Dear colleague,

A crystallisation front that is steady as long as it stays straight can still break up along its length. Below I derive the wavelength at which this first happens in a film that loses no heat. The front's temperature sensitivity is measured by a pure number Z, defined in section 2. The first oscillatory instability appears at Z = 4, with wavelength 4πD/v along the front, where D is the thermal diffusivity and v the speed of the straight front. A front constrained to stay straight would begin to pulsate at the larger value Z = 2 + √5.

1. PREMISES

The film lies in the x,y plane and is unbounded in it. The front moves towards +x, with amorphous material ahead and crystal behind. I assume the following.

(a) The temperature T is uniform through the film thickness, and no heat leaves through the two faces.

(b) Both phases have the same constant heat capacity per volume c and thermal conductivity κ. Hence D = κ/c. The material does not flow.

(c) The transformation takes place on a sharp line and releases the latent heat L per volume. The temperature is continuous across this line.

(d) The normal speed of the front is a function V(T) of the local front temperature alone. It does not depend on the curvature, so capillarity is absent. V increases with T at the operating point.

(e) Far ahead of the front the film is at T₀. Disturbances of the temperature decay far from the front on both sides.

In each phase the heat equation is

∂T/∂t = D(∂²T/∂x² + ∂²T/∂y²).

At the front, with the normal n pointing into the amorphous phase, the released heat must be conducted away:

L V = κ[(∂T/∂n) behind − (∂T/∂n) ahead].

2. THE STRAIGHT FRONT AND THE NUMBER Z

Let the straight front move steadily at speed v, and measure the distance X = x − vt from it. The heat equation becomes D T″ + v T′ = 0, whose solutions are a constant and exp(−vX/D). Behind the front the exponential grows without bound as X → −∞, so T is constant there. Ahead,

T = T₀ + C exp(−vX/D).

The gradient behind is zero and the gradient ahead is −Cv/D at the front. The heat balance gives Lv = κCv/D, so C = L/c. The front temperature is therefore

T_f = T₀ + ΔT, with ΔT = L/c,

and the speed follows from v = V(T_f).

Now measure lengths in units of D/v, times in units of D/v² and speeds in units of v. Define θ = (T − T₀)/ΔT. In coordinates moving with the undisturbed front, with z the scaled distance ahead of it, the equations are

∂θ/∂t = ∂²θ/∂z² + ∂²θ/∂y² + ∂θ/∂z,

V_n = (∂θ/∂n) behind − (∂θ/∂n) ahead,

where V_n is the scaled normal speed in the laboratory frame. The steady solution is θ = 1 behind and θ = exp(−z) ahead.

To first order in the change of front temperature, the kinetic law reads

V_n = 1 + Z(θ_front − 1), with Z = ΔT V′(T_f)/V(T_f).

Z is thus the relative change of speed per relative change of temperature, the latter measured against the full rise ΔT. Premise (d) makes Z positive.

3. A SMALL RIPPLE ON THE FRONT

Displace the front to

z = εφE, with E = exp(iky + ωt),

where ε is small, k is the scaled wavenumber along the front and ω the scaled complex growth rate. Physical fields are real parts. A positive real part of ω means growth, and an imaginary part means oscillation.

The temperature disturbance is proportional to E exp(pz). Inserting it in the heat equation gives

p² + p − (ω + k²) = 0.

With q = √(1 + 4k² + 4ω), taken with positive real part, the two exponents are

p = (q − 1)/2 and p = −(q + 1)/2.

Consider k > 0 and Re ω ≥ 0. The real part of q² is then at least 1 + 4k². Since (Re q)² ≥ Re q², it follows that Re q > 1. The first exponent therefore decays behind the front and grows ahead of it, while the second does the opposite. Premise (e) leaves

behind: θ = 1 + εaE exp[(q − 1)z/2],

ahead: θ = exp(−z) + εbE exp[−(q + 1)z/2].

The three front conditions are evaluated on the displaced front, to first order in ε.

Continuity. Behind, the front temperature is 1 + εaE. Ahead, the steady profile contributes exp(−εφE) = 1 − εφE, so the temperature is 1 + ε(b − φ)E. Hence

b = a + φ.

Kinetics. The tilt of the front changes its normal speed at order ε² and can be dropped. The speed is 1 + εωφE, and the front temperature is 1 + εaE. Hence

ωφ = Za.

Heat balance. The normal derivative differs from the z derivative at order ε² again. The first-order gradient behind is a(q − 1)/2. Ahead, the steady gradient −exp(−z) contributes +φ and the disturbance contributes −b(q + 1)/2. Hence

ωφ = a(q − 1)/2 − φ + b(q + 1)/2.

Replace b by a + φ:

ωφ = aq + φ(q − 1)/2.

Replace a by ωφ/Z, divide by φ and multiply by 2Z:

2ω(Z − q) = Z(q − 1).

This is the dispersion relation. (If φ were zero, the kinetic condition would give a = 0 and continuity b = 0, so there would be no disturbance.)

4. FROM THE SQUARE ROOT TO A CUBIC

Write w = 2ω and M = 1 + 4k². Then q² = M + 2w, and the dispersion relation can be solved for q:

q = Z(1 + w)/(Z + w).

Squaring gives

(M + 2w)(Z + w)² = Z²(1 + w)².

Expanding both sides and collecting powers of w,

2w³ + (M + 4Z − Z²)w² + 2MZw + (M − 1)Z² = 0.

Squaring can introduce false roots, so the roots that matter must be checked. Suppose that w solves the cubic with Re w ≥ 0. The real part of (1 + w)/(Z + w) has the sign of

Z + (1 + Z)Re w + |w|²,

which is positive. The formula for q therefore gives the square root with positive real part, as required in section 3. Every root of the cubic with Re w ≥ 0 and k > 0 is a true mode of the front. Conversely, every growing or neutral mode satisfies the cubic. Roots with Re w < 0 need no such check, because they cannot signal growth.

5. THE STABILITY BOUNDARY

Call the coefficients of the cubic a₂ = M + 4Z − Z², a₁ = 2MZ and a₀ = (M − 1)Z². For k > 0 both a₁ and a₀ are positive. The Routh–Hurwitz theorem then says that all three roots have negative real part exactly when a₁a₂ > 2a₀. This inequality already forces a₂ to be positive. Direct multiplication gives

a₁a₂ − 2a₀ = 2Z F, with F = M² + 3MZ + Z − MZ².

So the ripple with given M is stable when F > 0.

If F < 0, some root has positive real part. To see this, note that the product of the three pairwise sums of roots equals −(a₁a₂ − 2a₀)/4. If no root had a positive real part, that product could not be positive: for three real roots each sum is at most zero, and for a conjugate pair one sum is at most zero while the other two multiply to a squared modulus. But F < 0 makes the product positive.

Now hold M fixed and raise Z from zero. F is a downward parabola in Z that starts at M² > 0. It therefore has one positive zero, Z_c(M). The ripple is stable for Z below Z_c and unstable above. Solving F = 0 gives

Z_c = [3M + 1 + √((3M + 1)² + 4M³)]/(2M).

The lowest threshold follows without differentiating this expression. Put Z = 4 in F:

F = M² + 12M + 4 − 16M = M² − 4M + 4 = (M − 2)².

This is never negative, so Z = 4 does not exceed Z_c for any M. It equals Z_c where the square vanishes, at M = 2. Since M = 1 + 4k², the first ripple to lose stability has

Z = 4, k = 1/2.

6. THE THRESHOLD IS OSCILLATORY

At the boundary, insert w = iσ with real σ. The value σ = 0 is excluded because a₀ > 0. The imaginary part of the cubic then gives σ² = MZ, which is 8 at M = 2 and Z = 4. The real part requires a₂σ² = a₀. Here a₂ = 2 and a₀ = 16, so it is satisfied. Hence w = ±2√2 i and ω = ±√2 i.

This mode can be checked in the original relation, before squaring. For the upper sign, q = 2 + √2 i, whose square is 2 + 4√2 i. That is M + 4ω, as it should be. The real part of q exceeds 1, so the heat disturbance decays on both sides.

At k = 1/2 the cubic factorises for every Z:

(w + 1)[2w² − Z(Z − 4)w + Z²] = 0.

For |Z − 4| < 2√2 the bracket gives a complex pair,

w = Z[(Z − 4) ± i√(8 − (Z − 4)²)]/4.

Its real part changes sign at Z = 4, and the sign change is from decay to growth as Z rises. Since ω = w/2, the scaled growth rate above threshold is

Re ω = Z(Z − 4)/8.

The bracket also fixes the temperature signal. The product of its two roots is Z²/2, so |w| = Z/√2 for the complex pair. The kinetic condition a = ωφ/Z then gives |a| = |φ|/(2√2). A front displacement of amplitude d is accompanied by a front-temperature amplitude

δT = ΔT (vd/D)/(2√2).

At threshold ω is purely imaginary, so for positive frequency the temperature leads the displacement by a quarter of a period.

7. WHY THE STRAIGHT PULSATION COMES LATER

For k = 0 we have M = 1, and the cubic becomes

w[2w² + (1 + 4Z − Z²)w + 2Z] = 0.

The root w = 0 is a shift of the whole front and its temperature profile along x. It costs nothing and does not grow. The other two roots have negative real parts when 1 + 4Z − Z² > 0. Their threshold is therefore the positive solution of Z² − 4Z − 1 = 0:

Z_planar = 2 + √5 = 4.236.

There w² = −Z, so this instability is also oscillatory. Because √5 > 2, it lies above Z = 4. Between the two thresholds a straight front has no growing straight mode, but it does have growing ripples.

Which ripples grow follows from F < 0, now read as a condition on M at fixed Z:

M² − Z(Z − 3)M + Z < 0.

The discriminant is Z²(Z − 3)² − 4Z = Z(Z − 1)²(Z − 4). For Z > 4 the inequality holds between

M± = [Z(Z − 3) ± (Z − 1)√(Z(Z − 4))]/2.

For 4 < Z < 2 + √5 both limits exceed 1. The reason is that the quadratic equals 1 + 4Z − Z² > 0 at M = 1, while its minimum lies at M = Z(Z − 3)/2 > 2. The growing band therefore excludes k = 0, and it closes onto k = 1/2 as Z falls to 4.

The scaled wavenumber k is varied from 0 to 1 in the figure, which shows the threshold Z_c, a function of k alone; ripples grow above the curve and decay below it. The curve starts at the planar threshold for k = 0, dips to touch Z = 4 at k = 1/2, and then rises again. A horizontal line drawn between the two marked thresholds cuts it twice, and the growing band lies between the cuts.

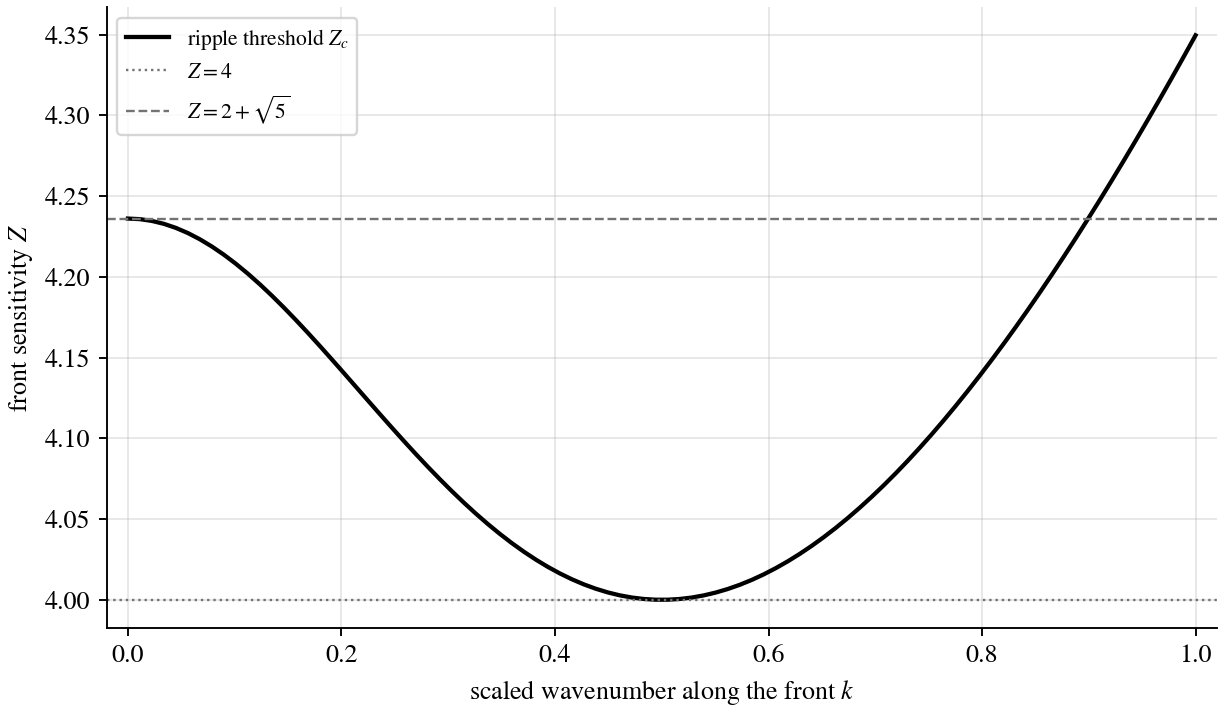

Short ripples are stable even though capillarity is absent. The equation F = 0 can be written

Z_c² = M + (3 + 1/M)Z_c,

so Z_c > √M > 2k. A ripple with 2k ≥ Z is therefore stable. Conduction along the film supplies the short-wave cutoff.

8. BACK TO LABORATORY UNITS

The unit of length is D/v and the unit of time is D/v². The first unstable ripple thus has

wavenumber k* = v/(2D),

wavelength λ* = 2π/k* = 4πD/v,

angular frequency √2 v²/D at threshold,

period √2 πD/v² at threshold.

During one such period the mean front advances by √2 πD/v, which is λ*/(2√2). A single travelling ripple moves along the front at the angular frequency divided by k*, or 2√2 v. Two equal ripples travelling in opposite directions add to a standing one. The linear theory gives both the same threshold.

Within these premises, λ* does not contain L or the form of V(T) separately. They enter through Z, which decides whether the ripple grows, and through the speed v. If λ* and v are measured at threshold, the model gives D = vλ*/(4π).

9. ILLUSTRATION: A MODEL AMORPHOUS ANTIMONY FILM

Take a front speed of 1 m/s and an initial temperature of 300 K. The remaining parameters are assumed, so the results belong to the model film. I assume D = 10⁻⁵ m²/s, an adiabatic temperature rise ΔT = 400 K, and an Arrhenius growth speed V = V₀ exp(−E_a/(k_B T)) with an assumed activation energy E_a = 0.43 eV. Here k_B is Boltzmann's constant, and V₀ is set so that V(T_f) = v.

The front temperature is T_f = 700 K. Differentiating the logarithm of V gives

Z = E_a ΔT/(k_B T_f²) = 4.073.

This lies between 4 and 2 + √5, so ripples grow while no straight pulsation does. At the same T_f and ΔT, the ripple threshold corresponds to an activation energy of 0.422 eV and the planar threshold to 0.447 eV.

The thermal length D/v is 10 µm. The natural wavelength is

λ* = 4πD/v = 126 µm.

At the chosen Z, the growing band extends from 88.3 µm to 214 µm. The ripple of wavelength λ* oscillates with period 43.6 µs. Its amplitude grows by a factor e in

8D/[v²Z(Z − 4)] = 267 µs,

during which the front advances 267 µm. While its displacement amplitude is 1 µm, the front temperature oscillates with amplitude 14.1 K.

For this model film, the signature of the transverse instability is therefore a ripple spacing near threshold of 126 µm, set by 4πD/v.